Question: Is the Weibull slope of the third breakdown three times that of the first?

I am modelling a 5 nm SiO₂ capacitor at constant voltage and temperature. For the first breakdown I assume a Weibull slope β = 4 and a characteristic time τ = 10⁵ s. My circuit model survives two breakdown spots and fails at the third. How is the time to the k-th breakdown distributed, is its slope really kβ, and how does the result scale with time, area, β and k?

Answer

The slope is kβ in the limit of early failures. It tends to β at late times, and for k = 3 the change-over lies near the median. The derivation follows.

PREMISES AND DISTRIBUTION

Let N(t) be the number of spots formed by time t, with mean

X = (t/τ)^β.

Spots form one at a time, and the numbers formed in disjoint time intervals are independent. Earlier spots therefore leave the formation rate of later ones unchanged. Under these premises N is Poisson distributed with mean X. The k-th breakdown has not happened by t if N ≤ k−1, so

F_k = 1 − e^(−X) S_k, with S_k = Σ X^i/i! for i = 0 … k−1.

Differentiating, the sum telescopes:

dF_k/dX = X^(k−1) e^(−X)/(k−1)!

DIMENSIONAL ANALYSIS

F_k is a pure number, and t and τ form one dimensionless ratio, so F_k can depend on t/τ, β and k. The Poisson premise reduces this further: t/τ and β enter through X alone. Oxide thickness, voltage and temperature act through τ and β.

Area A enters through the mean. For a uniform oxide the mean counts of separate patches add, hence X ∝ A at fixed t. If τ₀ belongs to area A₀, then

τ = τ₀ (A₀/A)^(1/β).

At a fixed failure fraction, every t_k scales as A^(−1/β), whatever k is.

SMALL X: EARLY FAILURES

For u ≥ 0, 1 − u ≤ e^(−u) ≤ 1. Putting this into the density and integrating from 0 to X gives

(X^k/k!) [1 − kX/(k+1)] ≤ F_k ≤ X^k/k!

The lower bound is also the expansion through its first correction. Thus F_k ∝ t^(kβ) and F_k ∝ A^k to leading order. The power law overestimates F_k by at most a fraction ε of the power-law value as long as X ≤ ε(k+1)/k.

Solving for the time at a small failure fraction F, with x₀ = (k! F)^(1/k):

t_k = τ x₀^(1/β) [1 + x₀/(β(k+1)) + …]

Since x₀ = F for k = 1, the leading gain over the first breakdown is

t_k/t_1 ≈ [(k!)^(1/k) F^(1/k − 1)]^(1/β).

THE LOCAL WEIBULL SLOPE

A Weibull plot shows ln H against ln t, where H = −ln(1 − F_k) = X − ln S_k. Its local slope is

m = d ln H/d ln t = β X^k / [(k−1)! S_k H].

For k = 1, H = X and m = β at all times. For k ≥ 2, H and F_k agree through the first correction, because F_k² is smaller than F_k by a factor of order X^k. Therefore

m = kβ [1 − X/(k+1) + …] for X → 0.

LARGE X: LATE FAILURES

Now the last term of S_k dominates:

1 − F_k = e^(−X) X^(k−1)/(k−1)! · [1 + (k−1)/X + …]

Taking the logarithm, H = X − (k−1) ln X + ln (k−1)! + …, while X dH/dX = X − (k−1) + …. Their ratio gives

m = β {1 + [(k−1)(ln X − 1) − ln (k−1)!]/X + …}.

For k ≥ 2 the slope approaches β from above, with a correction of order (ln X)/X.

WHERE THE TIME CROSSOVER LIES

Define it as the point where the two limiting straight lines of the Weibull plot meet. These are H = X^k/k! and H = X, so for k ≥ 2

X_c = (k!)^(1/(k−1)), t_c = τ X_c^(1/β).

For k = 3, X_c = √6.

SMALL AND LARGE k

At fixed X and large k, write F_k as the Poisson probability of k or more spots:

F_k = e^(−X) (X^k/k!) [1 + X/(k+1) + …]

At small k and large X the late-failure formula applies, with correction (k−1)/X. The two first corrections reach 1 at X = k+1 and X = k−1, which places the crossover in k around k ≈ X.

SMALL AND LARGE β

Hold t fixed and write X = exp[β ln(t/τ)]. For β → 0, expansion about X = 1 gives

F_k = F_k(X=1) + β ln(t/τ)/[e (k−1)!] + …

For β → ∞, X → 0 if t < τ and X → ∞ if t > τ. F_k becomes a step at τ, and the early and late formulas supply the corrections on its two sides. The crossover is at β |ln(t/τ)| ≈ 1, which is the same as |ln X| ≈ 1. At t = τ, X = 1 for every β, so all these curves pass through one point; for k = 3 it is F₃ = 0.0803.

NUMBERS FOR YOUR CAPACITOR

These are results of the model with your assumed β and τ. Take a target failure fraction F = 10⁻⁴.

• First breakdown: t₁ = 1.00 × 10⁴ s.
• Third breakdown: t₃ = 5.42 × 10⁴ s, longer by a factor 5.42. The early formula with its correction gives 5.42 × 10⁴ s.
• At the medians the factor is 1.40, so tolerating two spots gains more at the early target than at the median.

The local slope for k = 3 runs as follows:

• Target: X = 0.0862, t/τ = 0.542, m = 11.7
• Crossover: X = 2.45, t/τ = 1.25, F₃ = 0.443, m = 7.78
• Median: X = 2.67, t/τ = 1.28, m = 7.61
• Late: X = 10, t/τ = 1.78, F₃ = 0.997, m = 5.57

The early limit is 3β = 12. With ε = 0.1, the power-law bound holds up to X = 0.133, or t = 6.04 × 10⁴ s, and your target lies inside it. There |ln X| = 2.45, so it is also on the large-β side.

The local slope of the third breakdown falls smoothly from the early limit 3β towards the constant slope β of the first breakdown, here plotted against time for β = 4 and τ = 10⁵ s. At the target time t₃ it is still close to 3β, but by the median it has dropped to 7.61.

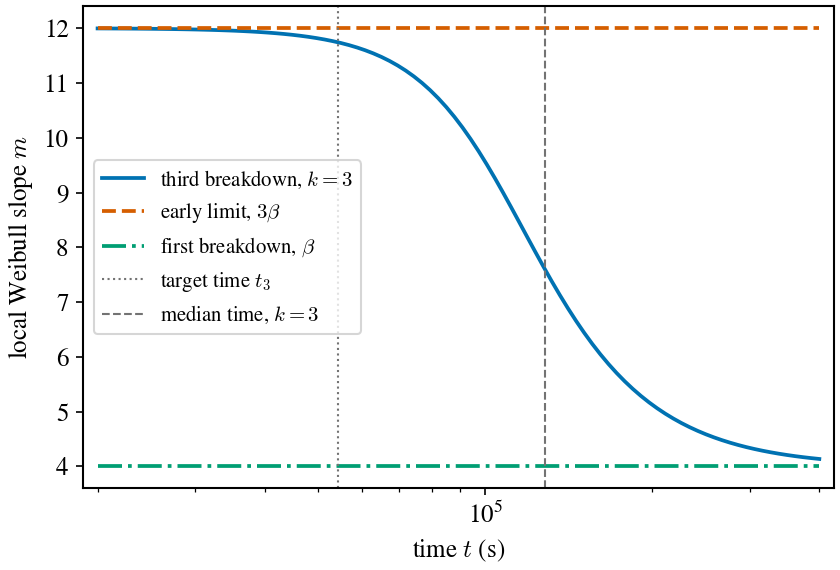

Area shows the crossover at work. Make the capacitor 10 times larger and keep t at the old t₃. The leading law A³ would multiply F₃ by 1000; the full distribution multiplies it by 567, because X has risen to 0.862. At the original target fraction, the lifetime falls by a factor 1.78.

The changing slope also matters for extrapolation. A straight line through the median with the local slope found there predicts 4.00 × 10⁴ s at the target, against 5.42 × 10⁴ s from the full distribution. It underestimates the third-breakdown lifetime by a factor 1.35. Fitting F₃ itself, with β and τ as parameters, removes this error within the model.